\section*{What if the electrons and phonons are not isolated?}

Electrons and phonons that exchange energy through golden-rule collisions conserve their joint energy, and their joint entropy never falls. One assumption behind both statements is isolation: phonons change their number in collisions with electrons and in no other way. This guide finds where isolation enters, then opens the system in a model of graphene with zone-centre and K-point optical phonons.

\subsection*{1. One collision at a time}

Let an electron drop from state $k$ to state $k'$ and emit a phonon of mode $\lambda$, with $\varepsilon_k=\varepsilon_{k'}+\hbar\omega_\lambda$. Labels include band and spin; occupations obey $0<f<1$ and $N_\lambda>0$. Emission and absorption share one coefficient $W\ge 0$, so the net emission rate is
\begin{equation}
R=W(a-b),\qquad a=f_k(1-f_{k'})(N_\lambda+1),\quad b=f_{k'}(1-f_k)N_\lambda .
\label{eq:rate}
\end{equation}
Each net emission changes $f_k$ by $-1$, $f_{k'}$ by $+1$ and $N_\lambda$ by $+1$. Electron number is conserved, and the energy change is $-\varepsilon_k+\varepsilon_{k'}+\hbar\omega_\lambda=0$.

The entropy is
\begin{equation}
\begin{split}
S={}&-k_B\sum_k\left[f_k\ln f_k+(1-f_k)\ln(1-f_k)\right]\\
&+k_B\sum_\lambda\left[(N_\lambda+1)\ln(N_\lambda+1)-N_\lambda\ln N_\lambda\right].
\end{split}
\end{equation}

\textbf{Predict.} Which combination of occupations will multiply $R$ in $dS/dt$?

The derivatives are $\partial S/\partial f=k_B\ln[(1-f)/f]$ and $\partial S/\partial N=k_B\ln[(N+1)/N]$. Adding them with the signs $-1,+1,+1$ gives $k_B\ln(a/b)$, hence
\begin{equation}
\left.\frac{dS}{dt}\right|_{\rm coll}=k_B\sum W(a-b)\ln\frac{a}{b}\;\ge 0 ,
\label{eq:H}
\end{equation}
because $a-b$ and $\ln(a/b)$ have the same sign. Fermi and Bose functions at one temperature make $a=b$ in every collision, so that state is stationary.

\subsection*{2. Where isolation enters}

Equation \eqref{eq:H} is the whole of $dS/dt$ if these collisions are the whole of both $df_k/dt$ and $dN_\lambda/dt$. Now let each optical mode also decay into a lattice bath at temperature $T_0$. The model takes the relaxation form
\begin{equation}
\left.\frac{dN_\lambda}{dt}\right|_{\rm leak}=-\gamma\,[N_\lambda-n_\lambda(T_0)],\qquad
n_\lambda(T)=\frac{1}{e^{\hbar\omega_\lambda/k_BT}-1}.
\label{eq:leak}
\end{equation}

\textbf{Predict.} Start with electrons and phonons at a common $T>T_0$. Does their joint entropy rise, stay or fall?

The collision term vanishes there. Since $\ln[(N_\lambda+1)/N_\lambda]=\hbar\omega_\lambda/k_BT$ when $N_\lambda=n_\lambda(T)$, what remains is
\begin{equation}
\frac{dS}{dt}=-\sum_\lambda\gamma\,\frac{\hbar\omega_\lambda}{T}\,[n_\lambda(T)-n_\lambda(T_0)]<0 .
\label{eq:fall}
\end{equation}
The entropy falls, at first order in $\gamma$. The second law is intact: the bath receives the same energy at the lower temperature $T_0$, and gains more entropy than the electrons and phonons lose.

\subsection*{3. The corrected stationary state}

To keep the system hot, let a source feed the electrons with the power that leaks out. Assume that the source and electron--electron collisions hold $f$ at a Fermi function of temperature $T_e>T_0$ and chemical potential zero.

\textbf{Predict.} Can the phonons still sit at $T_e$?

For such electrons, $f_k(1-f_{k'})=(f_{k'}-f_k)\,n_\lambda(T_e)$. Inserting this in \eqref{eq:rate} and summing over the collisions of one mode gives
\begin{equation}
\frac{dN_\lambda}{dt}=\Gamma_\lambda[n_\lambda(T_e)-N_\lambda]-\gamma[N_\lambda-n_\lambda(T_0)],\qquad
\Gamma_\lambda=\sum W(f_{k'}-f_k).
\label{eq:mode}
\end{equation}
With $r_\lambda=\gamma/\Gamma_\lambda$, the stationary occupation is
\begin{equation}
N_\lambda=\frac{n_\lambda(T_e)+r_\lambda n_\lambda(T_0)}{1+r_\lambda}<n_\lambda(T_e).
\label{eq:N}
\end{equation}
So they cannot. Define the mode temperature $T_\lambda$ by $N_\lambda=n_\lambda(T_\lambda)$. To first order in $r_\lambda$ the occupation is short by $r_\lambda[n_\lambda(T_e)-n_\lambda(T_0)]$. Dividing by $dn_\lambda/dT=n_\lambda(n_\lambda+1)\hbar\omega_\lambda/k_BT^2$ at $T_e$ yields the first correction to the common temperature:
\begin{equation}
T_e-T_\lambda\simeq \frac{\gamma}{\Gamma_\lambda}\,
\frac{k_BT_e^2}{\hbar\omega_\lambda}\,
\frac{n_\lambda(T_e)-n_\lambda(T_0)}{n_\lambda(T_e)\,[n_\lambda(T_e)+1]} .
\label{eq:split}
\end{equation}

\textbf{Predict.} The temperature gap is of first order in $\gamma$. Of what order is the entropy produced by the collisions?

Every collision of the mode now has $k_B\ln(a/b)=\hbar\omega_\lambda(1/T_\lambda-1/T_e)$, so the production per mode is
\begin{equation}
\sigma_\lambda=\Gamma_\lambda[n_\lambda(T_e)-N_\lambda]\,\hbar\omega_\lambda
\left(\frac{1}{T_\lambda}-\frac{1}{T_e}\right)
\simeq\frac{k_B\gamma^2}{\Gamma_\lambda}\,
\frac{[n_\lambda(T_e)-n_\lambda(T_0)]^2}{n_\lambda(T_e)[n_\lambda(T_e)+1]} .
\label{eq:sigma}
\end{equation}
Both factors that vanish at a common temperature are of first order, so their product is of second order. The collisions still obey \eqref{eq:H}; it is the total balance that has acquired an outflow.

\subsection*{4. How large is it in graphene?}

Take undoped graphene with linear, isotropic cones of energies $\pm\hbar v|p|$, where $p$ is measured from the valley centre. A zone-centre phonon keeps the electron in its valley; a K-point phonon moves it to the other valley. For a phonon wave vector exactly at either point, $p$ is unchanged.

\textbf{Predict.} At which energies do the two electron states lie?

With $p$ unchanged, a transition within one cone branch releases no energy. The electron must cross from $+\hbar\omega_\lambda/2$ to $-\hbar\omega_\lambda/2$, and therefore
\begin{equation}
\Gamma_\lambda=\Gamma^0_\lambda\tanh\frac{\hbar\omega_\lambda}{4k_BT_e},\qquad \Gamma^0_\lambda=\sum W .
\label{eq:tanh}
\end{equation}

Set $T_e=1000$ K and $T_0=300$ K. The model assumes phonon energies of 200 meV (zone centre) and 160 meV (K point), coupling rates $\Gamma^0_\lambda$ of 2 and 4 ps$^{-1}$ respectively, and a leak rate $\gamma=0.5$ ps$^{-1}$ for both. The stationary state follows from \eqref{eq:N}, \eqref{eq:split} and \eqref{eq:tanh}:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Zone centre & K point\\
\hline
$\Gamma_\lambda$ (ps$^{-1}$) & 1.05 & 1.73\\
$r_\lambda=\gamma/\Gamma_\lambda$ & 0.478 & 0.288\\
$n_\lambda(T_e)$ & 0.109 & 0.185\\
$N_\lambda$ & 0.0738 & 0.144\\
$T_e-T_\lambda$, first order (K) & 185 & 130\\
$T_e-T_\lambda$, from \eqref{eq:N} (K) & 133 & 104\\
\hline
\end{tabular}
\end{center}

In this model the single temperature of the isolated system splits into three: one for the electrons and one for each kind of phonon. The zone-centre mode lies further below the electrons. For both modes the first-order formula overestimates the gap.

The entropy balance changes too. If both kinds of phonon start at $T_e$ and the source is off, \eqref{eq:fall} gives an initial loss of 0.126 $k_B$ per ps for each zone-centre mode and 0.170 $k_B$ per ps for each K-point mode, where isolation would give zero.

\textbf{Predict.} Double $\gamma$ with the source on. Does the zone-centre gap double?

The first-order gap \eqref{eq:split} does, to 370 K. The gap from \eqref{eq:N} grows to 210 K, less than twice its former value. Letting $\gamma\to0$ at fixed $\Gamma_\lambda$ closes both gaps and restores the common temperature.

The first-order gap \eqref{eq:split} is compared with the gap from \eqref{eq:N} for both modes as $\gamma$ varies, with $T_e=1000$ K, $T_0=300$ K and the phonon energies and coupling rates $\Gamma^0_\lambda$ held at the values above. The two agree for a weak leak; as $\gamma$ grows, the first-order gap rises along a straight line while the gap from \eqref{eq:N} bends below it.

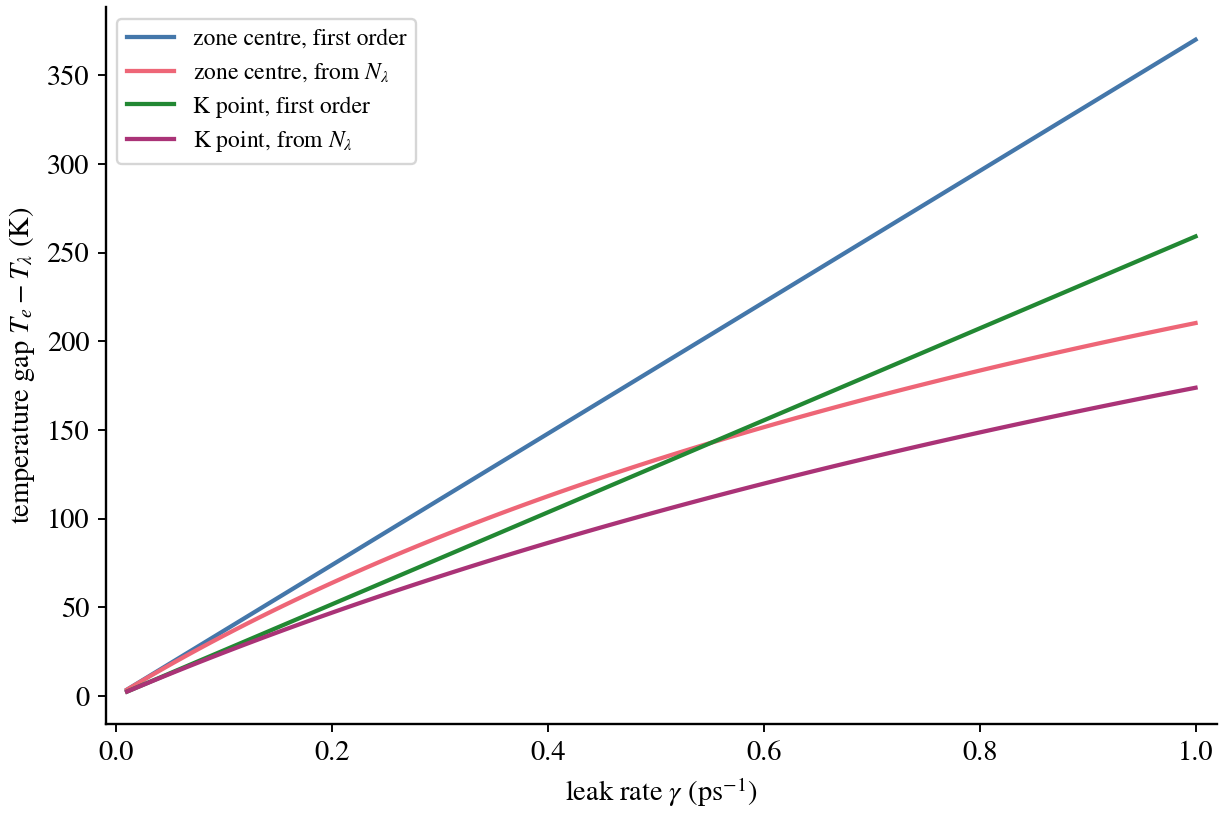

